# Choosing an emitter for a fixed filter

**Exercise**

A detector views band-to-band luminescence through a narrow filter, centred at an energy $x$ above the emitter's gap. The gap drifts slightly, shifting the spectrum rigidly without changing its height. Three emitters are available:

- **A:** bulk, recombination at the same $k$
- **B:** single-subband quantum well, any electron with any hole
- **C:** bulk, any electron with any hole

The figure shows the free-carrier model at 300 K, without electron–hole attraction. With rising $x$, the signal gains from the growing number of pairs and loses from their falling occupation.

1. Which emitter gives the steadiest signal at $x=16$, 30 and 45 meV?
2. At which two energies does the best choice change?
3. At the lower of these, A and B contribute equal signals to one detector. Both gaps rise by the same small amount. What happens to the total?

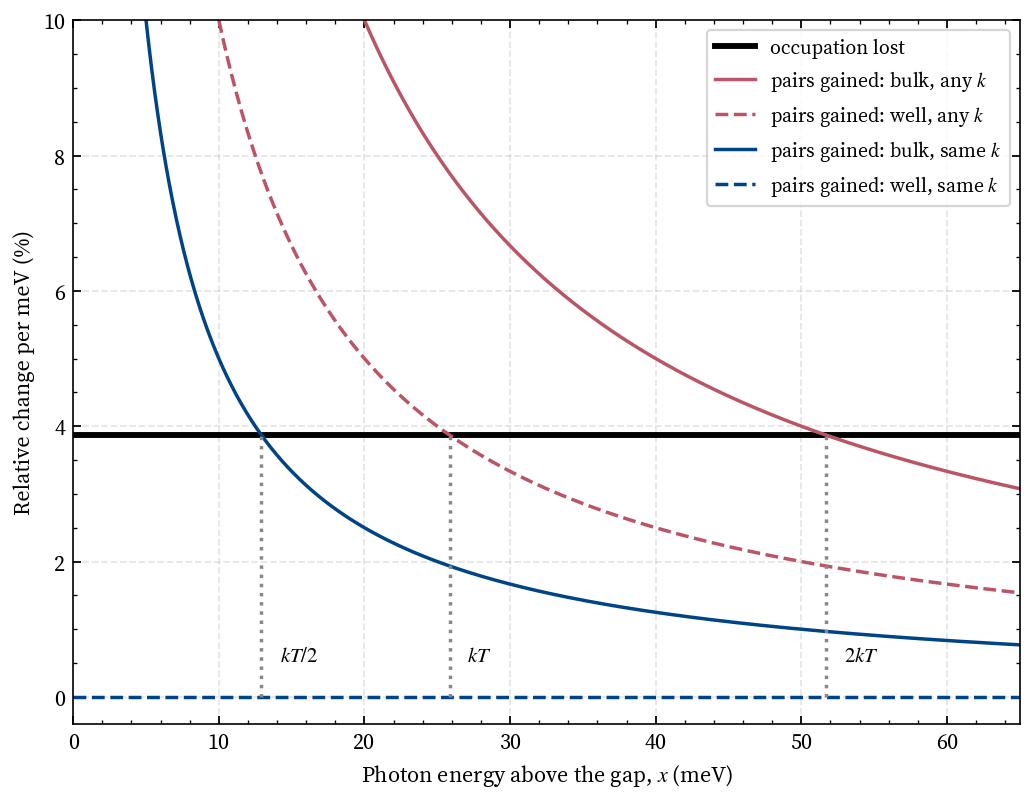

**Solution**

**1.** The relative slope of the spectrum is the coloured curve minus the black line, so the steadiest emitter has the curve vertically closest to black. This selects A at 16 meV, B at 30 meV and C at 45 meV. At 30 meV, for instance, B reads about 3.3 against 3.9: its signal changes by only about 0.6% per meV of drift.

**2.** The choice changes where black lies halfway between two neighbouring curves: near 19 meV for A and B, and near 39 meV for B and C.

These energies are also midway between the dotted lines, although the curves are hyperbolas. If a curve crosses black at $x_p$, its height is proportional to $x_p/x$, and the relative slope is

$$\frac{1}{kT}\left(\frac{x_p}{x}-1\right)=\frac{x_p-x}{x\,kT},$$

where $kT$ is the thermal energy. At a given $x$, only the distance to the spectral peak $x_p$ matters. A broader spectrum has no further advantage.

**3.** Near 19 meV, A lies below black and B equally far above. A rising gap lowers $x$, so A's signal grows while B's shrinks by the same amount. To first order, the total stays constant: the pair is steadier than either emitter alone.